# Which modulus gives the stress in a tensile Si layer on relaxed SiGe?

**Question.** I have a coherent Si layer, 10 nm thick, on the (001) face of a relaxed Si$_{1-x}$Ge$_x$ buffer with $x$ = 0.2. For the buffer's lattice parameter I use the model $a_b=a_{\rm Si}(1+\delta x)$ with an assumed $\delta$ of 4 percent. If I hold the normal strain at zero, Hooke's law gives me an in-plane stress $(C_{11}+C_{12})e$. What replaces this when the top surface is free? How far does the layer contract along the normal, and why is the elastic energy per area written $Mhe^2$, without a factor ½?

---

**Answer.** With a free top surface, the normal strain, the in-plane stress and the energy per area are

$$
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,e,\qquad
\sigma=Me,\qquad
\frac{E}{A}=Mhe^2,
$$

$$
M=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
$$

The factor ½ is cancelled by the two in-plane directions, which do equal work. Below are two derivations: one minimises an energy at given strain, the other superposes the responses to a given stress.

## Conventions

The axes $x,y,z$ lie along the cube edges of the layer, with $z$ normal to the interface. Strains refer to unstrained Si, so

$$
e=\frac{a_b-a_{\rm Si}}{a_{\rm Si}}=\delta x_{\rm Ge},
$$

where $x_{\rm Ge}$ is the germanium fraction. Positive $e$ and positive $\sigma$ mean tension. Shear strains are tensor components, $\varepsilon_{xz}=\tfrac12(\partial_z u_x+\partial_x u_z)$. The thickness $h$ and the area $A$ are those of the unstrained layer.

The layer is uniformly strained, and coherency fixes $\varepsilon_{xx}=\varepsilon_{yy}=e$ and $\varepsilon_{xy}=0$. The stiffness is positive definite: $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$. Since $3C_{11}=2(C_{11}-C_{12})+(C_{11}+2C_{12})$, it follows that $C_{11}>0$.

## Route 1: minimise the energy at fixed in-plane strain

Put the interface at $z=0$. The uniform deformations that keep the interface coherent are

$$
\mathbf u=(ex+2\varepsilon_{xz}z,\; ey+2\varepsilon_{yz}z,\; \varepsilon_{zz}z).
$$

The three numbers $\varepsilon_{xz},\varepsilon_{yz},\varepsilon_{zz}$ are free, because they leave the in-plane displacement at $z=0$ unchanged. The energy density of a linear cubic crystal is

$$
\begin{aligned}
u={}&\tfrac12C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)
+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})\\
&+2C_{44}(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{xz}^2).
\end{aligned}
$$

Insert the coherent strains:

$$
u=(C_{11}+C_{12})e^2+2C_{12}e\,\varepsilon_{zz}+\tfrac12C_{11}\varepsilon_{zz}^2
+2C_{44}(\varepsilon_{yz}^2+\varepsilon_{xz}^2).
$$

Completing the square in $\varepsilon_{zz}$ gives

$$
\begin{aligned}
u={}&\tfrac12C_{11}\left(\varepsilon_{zz}+\frac{2C_{12}}{C_{11}}e\right)^2
+\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e^2\\
&+2C_{44}(\varepsilon_{yz}^2+\varepsilon_{xz}^2).
\end{aligned}
$$

No load acts on the top surface, so equilibrium is the minimum of $u$ over the three free strains. Because $C_{11}$ and $C_{44}$ are positive, the minimum has zero shear and

$$
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}e .
$$

The remaining coefficient of $e^2$ factorises:

$$
C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{C_{11}^2+C_{11}C_{12}-2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}=M .
$$

Hence $u_{\min}=Me^2$, and multiplication by $h$ gives $E/A=Mhe^2$.

For the stress, change $e$ by $de$ and let the normal strain follow its minimum. The energy changes by

$$
du_{\min}=\sigma_{xx}\,de+\sigma_{yy}\,de+\sigma_{zz}\,d\varepsilon_{zz}.
$$

At the minimum $\sigma_{zz}=\partial u/\partial\varepsilon_{zz}=0$, and the symmetry of $u$ under exchange of $x$ and $y$ gives $\sigma_{xx}=\sigma_{yy}=\sigma$. Therefore $2\sigma=du_{\min}/de=2Me$, that is, $\sigma=Me$.

This also settles the clamped estimate: releasing the normal strain lowers the modulus from $C_{11}+C_{12}$ by $2C_{12}^2/C_{11}$.

## Route 2: split the stress into two modes

Start from force balance. The free top surface carries no traction, so $\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$ there. Uniform strain means uniform stress, so these components vanish throughout the layer. Hooke's law for shear, $\sigma_{ij}=2C_{44}\varepsilon_{ij}$, then removes $\varepsilon_{xz}$ and $\varepsilon_{yz}$, while $\varepsilon_{xy}=0$ removes $\sigma_{xy}$. Equal in-plane strains give equal in-plane stresses, since $\sigma_{xx}-\sigma_{yy}=(C_{11}-C_{12})(\varepsilon_{xx}-\varepsilon_{yy})$.

The normal stresses, listed in the order $xx,yy,zz$, are thus $(\sigma,\sigma,0)$. Split them into a hydrostatic and a tetragonal part:

$$
(\sigma,\sigma,0)=\frac{2\sigma}{3}(1,1,1)+\frac{\sigma}{3}(1,1,-2).
$$

Hooke's law for the normal components is $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})$ and its permutations. It maps each pattern onto itself:

- A strain $s(1,1,1)$ produces the stress $(C_{11}+2C_{12})\,s\,(1,1,1)$.
- A strain $t(1,1,-2)$ produces the stress $(C_{11}-C_{12})\,t\,(1,1,-2)$.

Each part of the stress therefore fixes one strain amplitude:

$$
s=\frac{2\sigma}{3(C_{11}+2C_{12})},\qquad
t=\frac{\sigma}{3(C_{11}-C_{12})}.
$$

The in-plane strain is their sum:

$$
e=s+t=\frac{\sigma}{3}\,
\frac{2(C_{11}-C_{12})+(C_{11}+2C_{12})}{(C_{11}+2C_{12})(C_{11}-C_{12})}
=\frac{C_{11}\,\sigma}{(C_{11}+2C_{12})(C_{11}-C_{12})}=\frac{\sigma}{M}.
$$

The normal strain is

$$
\varepsilon_{zz}=s-2t=\frac{2\sigma}{3}\,
\frac{(C_{11}-C_{12})-(C_{11}+2C_{12})}{(C_{11}+2C_{12})(C_{11}-C_{12})}
=-\frac{2C_{12}\,\sigma}{(C_{11}+2C_{12})(C_{11}-C_{12})}.
$$

Dividing the second result by the first gives $\varepsilon_{zz}/e=-2C_{12}/C_{11}$.

For the energy, load the layer in proportion, with strain $\lambda e$ and stress $\lambda\sigma$ as $\lambda$ runs from 0 to 1. Both in-plane directions do work, and the normal direction does none because its stress is zero. The work per volume is

$$
w=\int_0^1 2(\lambda\sigma)\,e\,d\lambda=\sigma e=Me^2 .
$$

Each direction contributes $\tfrac12\sigma e$, which is where the ½ went. Multiplication by $h$ again gives $Mhe^2$.

## Numbers for your layer

The compiled values for Si (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They satisfy the positivity conditions above, and $C_{44}$ drops out of the result. The strain rests on the assumed $\delta$, so the rows that contain $e$ describe the model layer.

| Quantity | Expression | Value |
|---|---|---|
| In-plane strain | $e=\delta x_{\rm Ge}$ | 0.800 percent |
| Normal strain | $-2(C_{12}/C_{11})e$ | −0.618 percent |
| Clamped modulus | $C_{11}+C_{12}$ | 230 GPa |
| Biaxial modulus | $M$ | 180 GPa |
| In-plane stress | $Me$ | 1.44 GPa |
| Energy per area | $Mhe^2$ | 0.115 J/m² |

The strained cell has edges $a_{\rm Si}(1+e)$ in the plane and $a_{\rm Si}(1+\varepsilon_{zz})$ along the normal. To first order in $e$, their ratio departs from 1 by

$$
\frac{1+\varepsilon_{zz}}{1+e}-1\simeq\varepsilon_{zz}-e=-\frac{C_{11}+2C_{12}}{C_{11}}\,e,
$$

which is −1.42 percent here. The tensile layer is shorter along the normal than in the plane.

The layer with a free surface stores less energy than the one clamped at zero normal strain, 0.115 against 0.147 J/m². The curve is the energy per area $hu$ of Route 1 as a function of $\varepsilon_{zz}$, without shear and with $e$ = 0.800 percent and $h$ = 10 nm held fixed. Its minimum lies at the contraction of the free layer, $\varepsilon_{zz}$ = −0.618 percent.

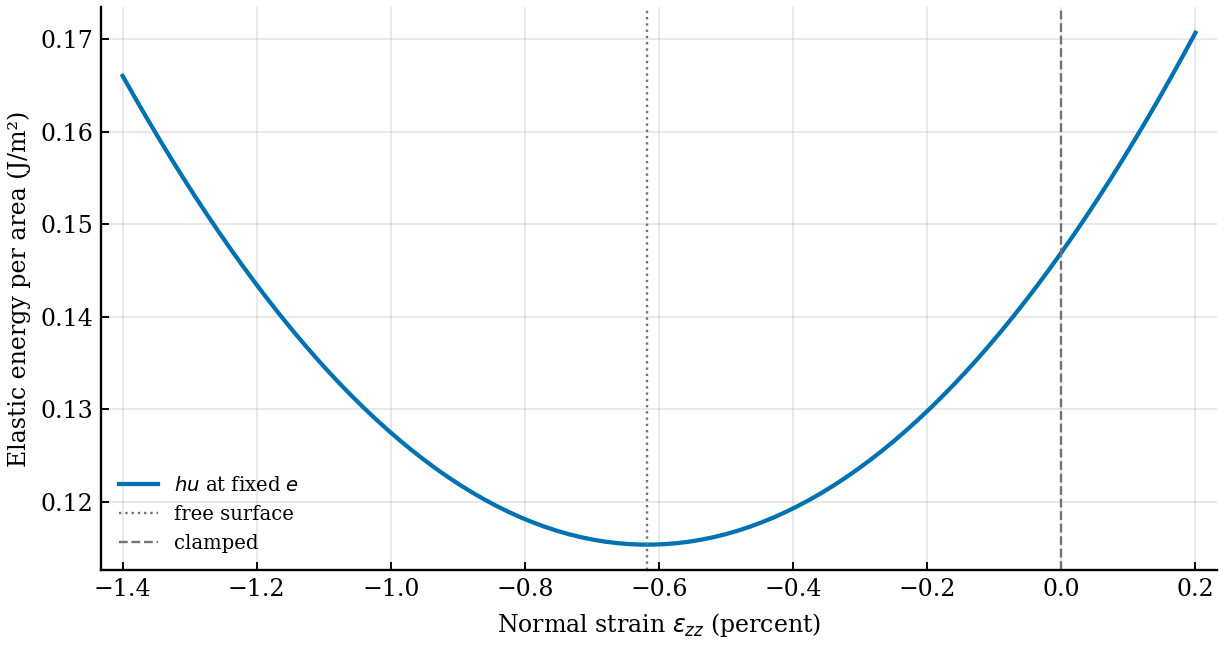

## What each route assumes

**Both routes** assume a uniform, coherent layer with its cube axes along $x,y,z$, and linear elasticity at small strain. The buffer stays flat and keeps its lattice parameter, so $e$ is prescribed. The top surface carries no load and no surface stress, and the side faces of the layer are left out.

**Route 1** assumes that a quadratic strain-energy density exists and that equilibrium is its minimum over the strains that coherency leaves free. It needs $C_{11}>0$ and $C_{44}>0$ for that minimum. The vanishing normal stress is an outcome here.

**Route 2** assumes the linear stress–strain law of a cubic crystal and takes the vanishing traction on the top surface as its premise. It needs nonzero $C_{11}-C_{12}$, $C_{11}+2C_{12}$ and $C_{44}$ to turn stresses into strains. Its strain and stress results use no energy function and no minimum. Its energy result adds the premise that loading is reversible, so that the work done is the energy stored.